\section*{Gradient and Hessian of localisation functionals in exponential parameters}

A localisation functional assigns a number to each orthonormal basis of a fixed orbital space, and localised orbitals are defined as a basis at which this number has a local maximum. Writing the change of basis as the exponential of an antisymmetric matrix turns the conditions for such a maximum into conditions on a gradient vector and a Hessian matrix.

\subsection*{Premises and conventions}

\textbf{(P1) Orbitals.} The $N\ge 2$ orbitals $\phi_i=\sum_\mu\chi_\mu C_{\mu i}$ are real and orthonormal, so that $C^{T}SC=\mathbf 1$, where $S$ is the overlap matrix of the real basis functions $\chi_\mu$.

\textbf{(P2) Population matrices.} Each centre $A$ of a finite set has a real symmetric matrix $P^A$ that does not depend on $C$. Its population matrix is
\begin{equation}\label{eq:Q}
Q^A=C^{T}P^AC .
\end{equation}
Let $\Pi^A$ be the diagonal matrix with entry 1 for the basis functions of atom $A$ and 0 for the others. The Mulliken choice $P^A=\frac12(\Pi^AS+S\Pi^A)$ and the L\"owdin choice $P^A=S^{1/2}\Pi^AS^{1/2}$ both satisfy the premise. For both, $\sum_AP^A=S$ and hence $\sum_AQ^A=\mathbf 1$: the populations of one orbital add up to one, with no factor for double occupation.

\textbf{(P3) Functional.} The quantity to be maximised is
\begin{equation}\label{eq:L}
L=\sum_A\sum_{i=1}^{N}\bigl(Q^A_{ii}\bigr)^p ,
\end{equation}
with an integer $p\ge 2$. A zeroth power equals 1, also when its base vanishes. Inside a sum over $A$ the label is dropped, and $Q_{ij}$ and $q_i$ stand for $Q^A_{ij}$ and $Q^A_{ii}$.

\textbf{(P4) Rotations.} The orbitals are varied as
\begin{equation}\label{eq:U}
C\to CU,\qquad U=e^{K},\qquad K_{ij}=-K_{ji}=\kappa_{ij}\quad(i<j),
\end{equation}
with $K$ real and $K_{ii}=0$. The $N(N-1)/2$ numbers $\kappa_{ij}$ are the independent parameters and form a vector $\kappa$ with $|\kappa|^2=\sum_{i<j}\kappa_{ij}^2$. A derivative with respect to $\kappa_{ij}$ therefore changes $K_{ij}$ and $K_{ji}$ together. Derivatives are taken at $\kappa=0$, where $L$ has the value $L_0$, and angles are in radians.

\subsection*{Statement}

\textbf{Theorem 1 (gradient and Hessian).} Under (P1)--(P4),
\begin{equation}\label{eq:taylor}
L(\kappa)=L_0+g^{T}\kappa+\tfrac12\,\kappa^{T}H\kappa+O(|\kappa|^3).
\end{equation}
The gradient has the components
\begin{equation}\label{eq:g}
g_{ij}=2p\sum_AQ_{ij}\bigl(q_j^{\,p-1}-q_i^{\,p-1}\bigr),
\end{equation}
and the Hessian, for $i<j$ and $k<l$, has the elements
\begin{equation}\label{eq:H}
H_{ij,kl}=\delta_{jl}T^{j}_{ik}+\delta_{ik}T^{i}_{jl}-\delta_{jk}T^{j}_{il}-\delta_{il}T^{i}_{jk},
\end{equation}
where
\begin{equation}\label{eq:T}
T^{m}_{rs}=\sum_A\Bigl[p\,Q_{rs}\bigl(2q_m^{\,p-1}-q_r^{\,p-1}-q_s^{\,p-1}\bigr)+4p(p-1)\,q_m^{\,p-2}Q_{rm}Q_{sm}\Bigr].
\end{equation}
In particular the diagonal elements $D_{ij}=H_{ij,ij}$ are
\begin{equation}\label{eq:D}
D_{ij}=\sum_A\Bigl[4p(p-1)\bigl(q_i^{\,p-2}+q_j^{\,p-2}\bigr)Q_{ij}^2-2p\,(q_i-q_j)\bigl(q_i^{\,p-1}-q_j^{\,p-1}\bigr)\Bigr].
\end{equation}

\textbf{Theorem 2 (pair rotations for $p=2$).} Define the Jacobi coefficients
\begin{equation}\label{eq:AB}
\mathcal A_{ij}=\sum_A\Bigl[Q_{ij}^2-\tfrac14(q_i-q_j)^2\Bigr],\qquad \mathcal B_{ij}=\sum_AQ_{ij}(q_i-q_j).
\end{equation}
If $p=2$, $\kappa_{ij}=\gamma$ and all other parameters vanish, then for every angle $\gamma$
\begin{equation}\label{eq:pair}
L-L_0=\mathcal A_{ij}(1-\cos4\gamma)-\mathcal B_{ij}\sin4\gamma .
\end{equation}
The gradient and the diagonal of the Hessian are
\begin{equation}\label{eq:p2}
g_{ij}=-4\mathcal B_{ij},\qquad D_{ij}=16\mathcal A_{ij}.
\end{equation}
No rotation of the pair raises $L$ if and only if $\mathcal B_{ij}=0$ and $\mathcal A_{ij}\le0$.

\textbf{Theorem 3 (maxima).}
(a) At a local maximum of $L$, the gradient vanishes and the full matrix $H$ is negative semidefinite.
(b) If $g=0$ and $H$ is negative definite, the orbitals are a strict local maximum.
(c) For $p=2$, the conditions $g=0$ and $\mathcal A_{ij}<0$ for all pairs are not sufficient for a local maximum: for $N=4$ there are orbitals that satisfy them while $H$ has a positive eigenvalue.

\subsection*{Proof of Theorem 1}

\textbf{Step 1: the transformed matrices.} Antisymmetry gives $U^{T}=e^{-K}=U^{-1}$, and $\det U=e^{\operatorname{tr}K}=1$. The rotated orbitals are thus orthonormal for every $\kappa$, and no constraint has to be imposed on the parameters. The matrix $CC^{T}$ is unchanged, and so is a closed-shell determinant in which all $N$ orbitals are doubly occupied. Since $P^A$ does not depend on $C$, Eq.~\eqref{eq:Q} gives
\begin{equation}\label{eq:Qrot}
Q^A(\kappa)=U^{T}Q^AU .
\end{equation}
The functional is a polynomial in the elements of $U$, and these are analytic in $\kappa$. Taylor's theorem therefore applies, with a remainder of third order after the quadratic terms.

\textbf{Step 2: one diagonal element.} Let $e_m$ be the $m$th unit column. The $m$th column of $U$ is
\begin{equation}
Ue_m=e_m+Ke_m+\tfrac12K^2e_m+O(|\kappa|^3).
\end{equation}
Insert it on both sides of $q_m(\kappa)=(Ue_m)^{T}Q\,(Ue_m)$. Because $Q$ is symmetric, the two terms linear in $K$ are equal, and so are the two terms that contain $K^2$. Hence $q_m(\kappa)=q_m+q_m^{(1)}+q_m^{(2)}+O(|\kappa|^3)$ with
\begin{equation}\label{eq:q1}
q_m^{(1)}=2\,e_m^{T}QKe_m=2\sum_rQ_{rm}K_{rm},
\end{equation}
\begin{equation}\label{eq:q2}
q_m^{(2)}=\sum_{r,s}Q_{rs}K_{rm}K_{sm}+\sum_{r,s}Q_{mr}K_{rs}K_{sm}.
\end{equation}
The first sum in Eq.~\eqref{eq:q2} is the product of the two first-order changes of the column. The second comes from the term $\frac12K^2$ of the exponential.

\textbf{Step 3: the power.} By the binomial theorem, with terms collected by their order in $\kappa$,
\begin{equation}\label{eq:power}
q_m(\kappa)^p=q_m^{\,p}+p\,q_m^{\,p-1}q_m^{(1)}+\Bigl[p\,q_m^{\,p-1}q_m^{(2)}+\tfrac12p(p-1)\,q_m^{\,p-2}\bigl(q_m^{(1)}\bigr)^2\Bigr]+O(|\kappa|^3).
\end{equation}
Summation over $m$ and $A$ gives the first-order part $L^{(1)}$ and the second-order part $L^{(2)}$ of the functional.

\textbf{Step 4: first order.} Equations~\eqref{eq:q1} and \eqref{eq:power} give
\begin{equation}
L^{(1)}=2p\sum_A\sum_{r,m}q_m^{\,p-1}Q_{rm}K_{rm}.
\end{equation}
The parameter $\kappa_{ij}$ occurs twice in the inner sum. The term $(r,m)=(i,j)$ is $q_j^{\,p-1}Q_{ij}\kappa_{ij}$, and the term $(r,m)=(j,i)$ is $-q_i^{\,p-1}Q_{ij}\kappa_{ij}$. The coefficient of $\kappa_{ij}$ in $L^{(1)}$ is therefore Eq.~\eqref{eq:g}.

\textbf{Step 5: second order.} The bracket in Eq.~\eqref{eq:power} yields three terms for each centre. The first sum of Eq.~\eqref{eq:q2} and the square of Eq.~\eqref{eq:q1} contribute
\begin{equation}\label{eq:two}
\sum_{m,r,s}\Bigl[p\,q_m^{\,p-1}Q_{rs}+2p(p-1)\,q_m^{\,p-2}Q_{rm}Q_{sm}\Bigr]K_{rm}K_{sm}.
\end{equation}
The second sum of Eq.~\eqref{eq:q2} is brought to the same form by writing $K_{sm}=-K_{ms}$ and exchanging the names of the summation indices $m$ and $s$:
\begin{equation}\label{eq:third}
\begin{aligned}
p\sum_{m,r,s}q_m^{\,p-1}Q_{mr}K_{rs}K_{sm}&=-p\sum_{m,r,s}q_s^{\,p-1}Q_{rs}K_{rm}K_{sm}\\
&=-\frac p2\sum_{m,r,s}\bigl(q_r^{\,p-1}+q_s^{\,p-1}\bigr)Q_{rs}K_{rm}K_{sm}.
\end{aligned}
\end{equation}
The last equality holds because $Q_{rs}K_{rm}K_{sm}$ is symmetric in $r$ and $s$. Adding Eqs.~\eqref{eq:two} and \eqref{eq:third} and summing over the centres gives
\begin{equation}\label{eq:form}
2L^{(2)}=\kappa^{T}H\kappa=\sum_m\sum_{r,s}T^m_{rs}K_{rm}K_{sm},
\end{equation}
with $T^m_{rs}=T^m_{sr}$ as defined in Eq.~\eqref{eq:T}.

\textbf{Step 6: independent parameters.} By (P4), $\partial K_{rm}/\partial\kappa_{ij}=\delta_{ri}\delta_{mj}-\delta_{rj}\delta_{mi}$. Differentiating $L^{(2)}$ twice and using the symmetry of $T^m_{rs}$ gives
\begin{equation}
H_{ij,kl}=\sum_{m,r,s}T^m_{rs}\bigl(\delta_{ri}\delta_{mj}-\delta_{rj}\delta_{mi}\bigr)\bigl(\delta_{sk}\delta_{ml}-\delta_{sl}\delta_{mk}\bigr).
\end{equation}
The four products of Kronecker symbols are the four terms of Eq.~\eqref{eq:H}. For $(k,l)=(i,j)$ the two terms with a minus sign vanish, which leaves $D_{ij}=T^j_{ii}+T^i_{jj}$. Here
\begin{equation}
T^j_{ii}=\sum_A\Bigl[2p\,q_i\bigl(q_j^{\,p-1}-q_i^{\,p-1}\bigr)+4p(p-1)\,q_j^{\,p-2}Q_{ij}^2\Bigr],
\end{equation}
and adding the same expression with $i$ and $j$ exchanged gives Eq.~\eqref{eq:D}. This completes the proof.

\textbf{Consequences.} Two pairs without a common orbital have $H_{ij,kl}=0$, so a row of $H$ has at most $2N-3$ nonzero elements. The opposite convention $U=e^{-K}$ replaces $\kappa$ by $-\kappa$, which reverses the sign of $g$ and leaves $H$ unchanged. Any rotated set of orbitals satisfies (P1) and can serve as the reference $C$. Since $e^{(t+\epsilon)K}=e^{tK}e^{\epsilon K}$, the slope along a straight line in parameter space is
\begin{equation}\label{eq:slope}
\frac{d}{dt}L(t\kappa)=\sum_{i<j}g_{ij}\bigl[Ce^{tK}\bigr]\,\kappa_{ij},
\end{equation}
where Eq.~\eqref{eq:g} is evaluated with the population matrices of the orbitals $Ce^{tK}$.

\subsection*{Proof of Theorem 2}

With the single parameter $\kappa_{ij}=\gamma$, the matrix $K^2$ equals $-\gamma^2$ times the projector on the plane of $e_i$ and $e_j$. The exponential series then sums to a plane rotation,
\begin{equation}
\phi_i'=\phi_i\cos\gamma-\phi_j\sin\gamma,\qquad \phi_j'=\phi_i\sin\gamma+\phi_j\cos\gamma,
\end{equation}
and the other orbitals are unchanged. For each centre put $\bar q=\frac12(q_i+q_j)$ and $\Delta=\frac12(q_i-q_j)$. Equation~\eqref{eq:Qrot} and the double-angle formulas give
\begin{equation}
q_i'=\bar q+\bigl(\Delta\cos2\gamma-Q_{ij}\sin2\gamma\bigr),\qquad q_j'=\bar q-\bigl(\Delta\cos2\gamma-Q_{ij}\sin2\gamma\bigr).
\end{equation}
The cross terms with $\bar q$ cancel in the sum of the squares, so that
\begin{equation}
\begin{aligned}
q_i'^{\,2}+q_j'^{\,2}-q_i^2-q_j^2&=2\bigl(\Delta\cos2\gamma-Q_{ij}\sin2\gamma\bigr)^2-2\Delta^2\\
&=\bigl(Q_{ij}^2-\Delta^2\bigr)(1-\cos4\gamma)-2\Delta\,Q_{ij}\sin4\gamma .
\end{aligned}
\end{equation}
Summation over the centres gives Eq.~\eqref{eq:pair}. Its expansion is $-4\mathcal B_{ij}\gamma+8\mathcal A_{ij}\gamma^2+O(\gamma^3)$, and comparison with Eq.~\eqref{eq:taylor} gives Eq.~\eqref{eq:p2}. Setting $p=2$ in Eqs.~\eqref{eq:g} and \eqref{eq:D} leads to the same two expressions.

The combination $-\mathcal A_{ij}\cos4\gamma-\mathcal B_{ij}\sin4\gamma$ is a sinusoid of amplitude $(\mathcal A_{ij}^2+\mathcal B_{ij}^2)^{1/2}$. The largest gain available from the pair is therefore
\begin{equation}
\max_\gamma\,(L-L_0)=\mathcal A_{ij}+\sqrt{\mathcal A_{ij}^2+\mathcal B_{ij}^2}.
\end{equation}
It vanishes if and only if $\mathcal B_{ij}=0$ and $\mathcal A_{ij}\le0$, which completes the proof.

\subsection*{Proof of Theorem 3(a) and (b)}

The differential of the map $K\mapsto e^K$ at $K=0$ is the identity on the antisymmetric matrices, which form the tangent space of the orthogonal group at $\mathbf 1$. By the inverse function theorem, the map takes a neighbourhood of $\kappa=0$ one-to-one onto a neighbourhood of $\mathbf 1$ in that group. A local maximum among the orthonormal bases is thus the same as a local maximum of $L(\kappa)$ at $\kappa=0$.

Along a line $\kappa=t\eta$ with a fixed vector $\eta$, Eq.~\eqref{eq:taylor} reads
\begin{equation}
L-L_0=t\,g^{T}\eta+\tfrac12t^2\,\eta^{T}H\eta+O(t^3).
\end{equation}
If $g\ne0$, the choice $\eta=g$ raises $L$ for all sufficiently small $t>0$. If $g=0$ and some $\eta$ has $\eta^{T}H\eta>0$, that direction raises $L$ for all sufficiently small $t\ne0$. Both cases contradict a local maximum, which proves (a).

For (b), let $-\mu<0$ be the largest eigenvalue of $H$, and let $c|\kappa|^3$, with $c>0$, bound the remainder near the origin. Then $L-L_0\le-\frac12\mu|\kappa|^2+c|\kappa|^3$. This is negative in that neighbourhood for $0<|\kappa|<\mu/(2c)$, which proves (b).

For $p=2$, the inequalities $\mathcal A_{ij}<0$ state that $\eta^{T}H\eta<0$ along each coordinate axis. For $N=2$ there is a single axis, and together with $g=0$ they imply (b). For larger $N$ the quadratic form also contains the couplings $T^m_{rs}$ between pairs that share an orbital, and the following model shows that these can change its sign.

\subsection*{Proof of Theorem 3(c): a valence model of methane}

\textbf{The model.} Take eight real orthonormal basis functions, so that $S=\mathbf 1$ and the Mulliken and L\"owdin populations coincide. Carbon carries $\chi_0=2s$ and $\chi_1,\chi_2,\chi_3=2p_x,2p_y,2p_z$. The functions $h_1,\dots,h_4$ belong to hydrogen atoms in the directions $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. Introduce the orthonormal columns
\begin{equation}
\begin{aligned}
n_0&=\tfrac12(1,1,1,1)^{T},&n_1&=\tfrac12(1,1,-1,-1)^{T},\\
n_2&=\tfrac12(1,-1,1,-1)^{T},&n_3&=\tfrac12(1,-1,-1,1)^{T},
\end{aligned}
\end{equation}
with components $n_{ka}$. The occupied valence space is spanned by one $a_1$ orbital and three $t_2$ orbitals ($k=1,2,3$),
\begin{equation}
\psi_0=\sqrt{1-u}\,\chi_0+\alpha\sum_an_{0a}h_a,\qquad \psi_k=\sqrt{1-v}\,\chi_k+\beta\sum_an_{ka}h_a .
\end{equation}
The hydrogen weights $u=\alpha^2$ and $v=\beta^2$ are assumed parameters of the model, with $0<\alpha,\beta<1$. The reference orbitals are the four equivalent bond orbitals $\phi_i=\sum_{k=0}^3\psi_kn_{ki}$. Thus $N=4$, and there are six rotation parameters.

Because $\sum_kn_kn_k^{T}=\mathbf 1$, the coefficient of $h_a$ in $\phi_i$ is the element $W_{ai}$ of
\begin{equation}
W=\beta\,\mathbf 1+(\alpha-\beta)\,n_0n_0^{T}.
\end{equation}
Its diagonal elements are $x=(\alpha+3\beta)/4$ and its other elements are $y=(\alpha-\beta)/4$. The population matrices follow from Eq.~\eqref{eq:Q} and from $\sum_AQ^A=\mathbf 1$:
\begin{equation}\label{eq:pop}
Q^{\mathrm H_a}_{ij}=W_{ai}W_{aj},\qquad Q^{\mathrm C}=(1-v)\,\mathbf 1-(u-v)\,n_0n_0^{T}.
\end{equation}
With $d=(u-v)/4=2y(x+y)$, the carbon matrix has the diagonal elements $q_{\mathrm C}=1-v-d$ and the off-diagonal elements $-d$. From here on $p=2$, so that $L_0=4(q_{\mathrm C}^2+x^4+3y^4)$.

\textbf{Gradient.} For a pair $(i,j)$, carbon and the two hydrogen atoms other than $\mathrm H_i$ and $\mathrm H_j$ have $q_i=q_j$ and contribute nothing to Eq.~\eqref{eq:g}. The atoms $\mathrm H_i$ and $\mathrm H_j$ both have $Q_{ij}=xy$, and their values of $(q_i,q_j)$ are $(x^2,y^2)$ and $(y^2,x^2)$. Their contributions cancel, so $g=0$ for all $u$ and $v$.

\textbf{Diagonal of the Hessian.} In Eq.~\eqref{eq:AB}, carbon contributes $d^2$, each of $\mathrm H_i$ and $\mathrm H_j$ contributes $x^2y^2-\frac14(x^2-y^2)^2$, and each remaining hydrogen contributes $y^4$. All six pairs share the value
\begin{equation}\label{eq:Am}
\mathcal A=d^2+2y^2(x^2+y^2)-\tfrac12(x^2-y^2)^2 .
\end{equation}
Inserting $x^2-y^2=\beta(\alpha+\beta)/2$ and $x^2+y^2=(\alpha^2+2\alpha\beta+5\beta^2)/8$ gives
\begin{equation}\label{eq:Dm}
D=16\mathcal A=\tfrac14\bigl(5\alpha^4-14\alpha^2\beta^2-24\alpha\beta^3+\beta^4\bigr).
\end{equation}

\textbf{Couplings.} For distinct $m,r,s$, each centre contributes $2Q_{rs}(2q_m-q_r-q_s)+8Q_{rm}Q_{sm}$ to Eq.~\eqref{eq:T}. Equation~\eqref{eq:pop} gives the following terms:
\begin{equation}
\begin{array}{ll}
\text{carbon:}&8d^2,\\
\mathrm H_m\text{:}&4y^2(x^2-y^2)+8x^2y^2,\\
\mathrm H_r\text{ and }\mathrm H_s\text{, each:}&-2xy(x^2-y^2)+8xy^3,\\
\text{the fourth hydrogen:}&8y^4 .
\end{array}
\end{equation}
The hydrogen terms add up to $4y(x+y)(y^2+4xy-x^2)=d(u-5v)/2$. All these couplings therefore have the common value
\begin{equation}\label{eq:tau}
\tau=8d^2+\tfrac12d\,(u-5v)=\tfrac18(u-v)(5u-9v).
\end{equation}
With the pairs in the order $12,13,14,23,24,34$, Eq.~\eqref{eq:H} becomes
\begin{equation}\label{eq:H6}
H=\begin{pmatrix}
D&\tau&\tau&-\tau&-\tau&0\\
\tau&D&\tau&\tau&0&-\tau\\
\tau&\tau&D&0&\tau&\tau\\
-\tau&\tau&0&D&\tau&-\tau\\
-\tau&0&\tau&\tau&D&\tau\\
0&-\tau&\tau&-\tau&\tau&D
\end{pmatrix}.
\end{equation}

\textbf{Eigenvalues.} The equivalence of the bonds gives $T^m_{rr}=D/2$ for $r\ne m$. Define a $4\times6$ matrix $M$ by the column sums $(M\kappa)_m=\sum_rK_{rm}$. Since $\sum_{r,m}K_{rm}^2=2|\kappa|^2$, Eq.~\eqref{eq:form} takes the form
\begin{equation}
\kappa^{T}H\kappa=(D-2\tau)\,|\kappa|^2+\tau\,|M\kappa|^2,
\end{equation}
so that $H=(D-2\tau)\mathbf 1+\tau M^{T}M$. For a column $z$ with four components, $(M^{T}z)_{ij}=z_j-z_i$, and hence $(MM^{T}z)_m=4z_m-\sum_rz_r$.

The three vectors $M^{T}n_k$ with $k=1,2,3$ are consequently independent eigenvectors of $M^{T}M$ with eigenvalue 4. Their generators are proportional to $n_0n_k^{T}-n_kn_0^{T}$ and mix the $a_1$ orbital with a $t_2$ orbital. Because $M^{T}n_0=0$, the matrix $M$ has rank 3 and a three-dimensional kernel. The generators in the kernel satisfy $Kn_0=0$ and mix the $t_2$ orbitals among themselves. The Hessian thus has two eigenvalues, each threefold:
\begin{equation}\label{eq:eig}
\begin{aligned}
\lambda_{at}&=D+2\tau=\tfrac12\bigl(5\alpha^4-14\alpha^2\beta^2-12\alpha\beta^3+5\beta^4\bigr),\\
\lambda_{tt}&=D-2\tau=-2\beta^3(3\alpha+\beta).
\end{aligned}
\end{equation}

\textbf{The counterexample.} The eigenvalue $\lambda_{tt}$ is negative, and the diagonal element $D$ is the mean of the two eigenvalues. With $\rho=\alpha/\beta$,
\begin{equation}\label{eq:poly}
\frac{4D}{\beta^4}=5\rho^4-14\rho^2-24\rho+1,\qquad \frac{2\lambda_{at}}{\beta^4}=5\rho^4-14\rho^2-12\rho+5 .
\end{equation}
Let $\frac1{10}\le\rho\le\frac14$. Then $5\rho^4<14\rho^2$, so the first polynomial is less than $1-\frac{12}{5}<0$. The second is greater than $5-\frac78-3>0$. On this interval $g=0$ and all six Jacobi coefficients $\mathcal A_{ij}$ are negative, while $H$ has three positive and three negative eigenvalues. The bond orbitals are a saddle point, which proves (c).

\textbf{A finite collective rotation.} Take $K=\theta\,(n_1n_0^{T}-n_0n_1^{T})$. Its parameter vector $\kappa=\frac12\theta\,(0,1,1,1,1,0)^{T}$ has length $|\theta|$ and belongs to $\lambda_{at}$. The exponential leaves $n_2$ and $n_3$ fixed and gives
\begin{equation}
Un_0=n_0\cos\theta+n_1\sin\theta,\qquad Un_1=n_1\cos\theta-n_0\sin\theta .
\end{equation}
Put $\sigma_i=2n_{1i}=\pm1$ and $w=(\alpha+\beta)/4$. The carbon populations become $q_{\mathrm C}+\sigma_id\sin2\theta$, and their squares add up to $4q_{\mathrm C}^2+4d^2\sin^22\theta$. The hydrogen coefficients become
\begin{equation}
(WU)_{ai}=\begin{cases}
w\cos\theta-\sigma_iy\sin\theta\pm\beta/2,&\sigma_a=\sigma_i,\\
y\cos\theta-\sigma_iw\sin\theta,&\sigma_a=-\sigma_i,
\end{cases}
\end{equation}
with the upper sign for $a=i$. Terms odd in either sign cancel in the sum of the sixteen fourth powers, which is
\begin{equation}
8(w^4+y^4)+\bigl[16w^2y^2-4(w^2-y^2)^2\bigr]\sin^22\theta+12\beta^2\bigl[w^2-(w^2-y^2)\sin^2\theta\bigr]+\tfrac12\beta^4 .
\end{equation}
Adding the carbon term and using $wy=d/4$ and $w^2-y^2=\alpha\beta/4$ gives
\begin{equation}\label{eq:path}
L(\theta)-L_0=\Gamma\sin^22\theta-3\alpha\beta^3\sin^2\theta,\qquad \Gamma=5d^2-\tfrac14uv .
\end{equation}
The second derivative at $\theta=0$ is $8\Gamma-6\alpha\beta^3$, which equals $\lambda_{at}$ of Eq.~\eqref{eq:eig}. In terms of $\xi=\sin^2\theta$, the change of $L$ is $\frac12\lambda_{at}\xi-4\Gamma\xi^2$. If $\lambda_{at}>0$, then $8\Gamma>\lambda_{at}$, and the maximum along this line lies at
\begin{equation}\label{eq:best}
\sin^2\theta_*=\frac{\lambda_{at}}{16\Gamma},\qquad L(\theta_*)-L_0=\frac{\lambda_{at}^2}{64\Gamma}.
\end{equation}

\subsection*{Numerical illustration: the six valence rotations of CH$_4$}

Take $p=2$, the assumed $t_2$ weight $v=0.5$, and two assumed values of the $a_1$ weight, $u=0.4$ (set I) and $u=0.02$ (set II). The results are properties of the model with these weights. Equations~\eqref{eq:pop}--\eqref{eq:eig} give the following values at the bond orbitals, where $g=0$ for both sets.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & Set I & Set II\\
\hline
Population on carbon, $q_{\mathrm C}$ & $0.5250$ & $0.6200$\\
Population on the bonded hydrogen, $x^2$ & $0.4740$ & $0.3200$\\
Population on each other hydrogen, $y^2$ & $0.0003$ & $0.0200$\\
Functional $L_0$ & $2.0010$ & $1.9520$\\
Jacobi coefficient $\mathcal A$ & $-0.1112$ & $-0.0170$\\
Diagonal element $D$ & $-1.7791$ & $-0.2720$\\
Coupling $\tau$ & $0.0312$ & $0.2640$\\
Eigenvalue $\lambda_{tt}$ (threefold) & $-1.8416$ & $-0.8000$\\
Eigenvalue $\lambda_{at}$ (threefold) & $-1.7166$ & $0.2560$\\
\hline
\end{tabular}
\end{center}

For set I all six eigenvalues are negative, and the bond orbitals are a strict local maximum by Theorem 3(b).

For set II the Jacobi coefficients are negative as well. By Eq.~\eqref{eq:pair}, no rotation of a single pair through any angle raises $L$, and a rotation through $\pi/4$ lowers it by $0.0340$. The coupling, however, exceeds $|D|/2$, so $\lambda_{at}$ is positive.

After a collective rotation of set II through $\theta=0.2$, Eq.~\eqref{eq:g} evaluated with the rotated orbitals gives $g_{13}=0.02065$. The rotation preserves the symmetry under the exchanges $1\leftrightarrow2$ and $3\leftrightarrow4$, so $g_{14}$, $g_{23}$ and $g_{24}$ have the same value. Equation~\eqref{eq:slope} then gives $dL/d\theta=2g_{13}=0.04130$, in agreement with the derivative of Eq.~\eqref{eq:path}. By Eq.~\eqref{eq:best} with $\Gamma=0.0695$, the functional keeps rising up to $\theta_*=0.500$, where it exceeds $L_0$ by $0.0147$.

At the assumed $v$, the range $0<u<1$ corresponds to $0<\rho<1/\sqrt v$. Each polynomial in Eq.~\eqref{eq:poly} is positive at $\rho=0$, negative at $\rho=1/\sqrt v$ and positive for large $\rho$. By Descartes' rule of signs each has at most two positive roots, so each has one root in this range. These roots place the sign change of $\mathcal A$ at $u=0.00083$ and that of $\lambda_{at}$ at $u=0.0478$. Below the first value a single pair rotation raises $L$, and above the second the bond orbitals are a strict local maximum. Between the two they are a saddle point at which all six $\mathcal A_{ij}$ are negative.

The two roots of the polynomials in Eq.~\eqref{eq:poly} appear as zero crossings when $D=16\mathcal A$ and the eigenvalues of Eq.~\eqref{eq:eig} are plotted against $u$, on a logarithmic axis, for $p=2$ and $v=0.5$. Because $D$ is the mean of $\lambda_{at}$ and the always negative $\lambda_{tt}$, it turns negative already at $u=0.00083$, while $\lambda_{at}$ stays positive up to $u=0.0478$. Between the two vertical lines no single pair rotation raises $L$, but a collective rotation that mixes the $a_1$ orbital with a $t_2$ orbital does.

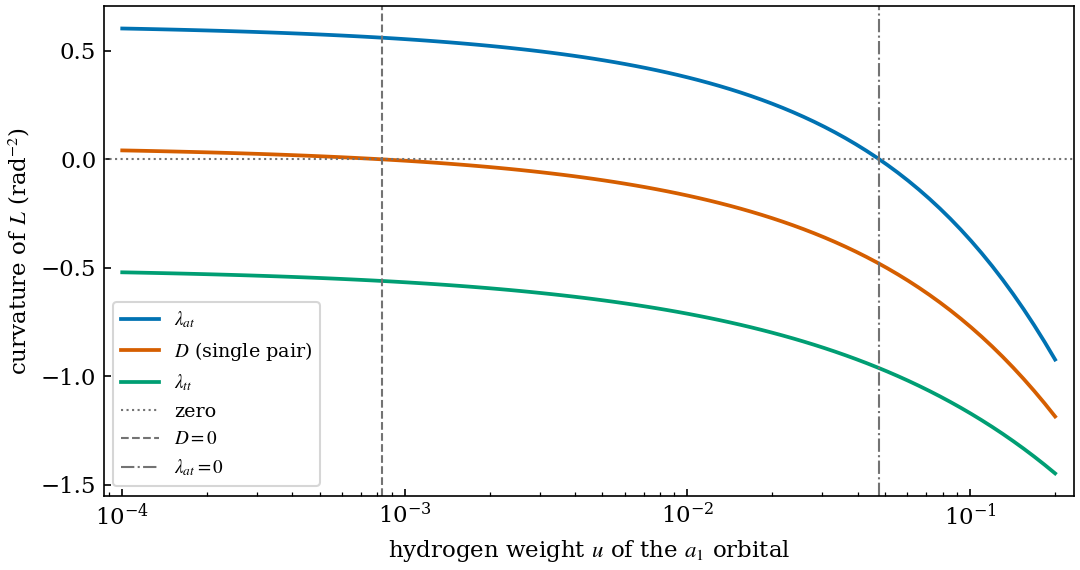

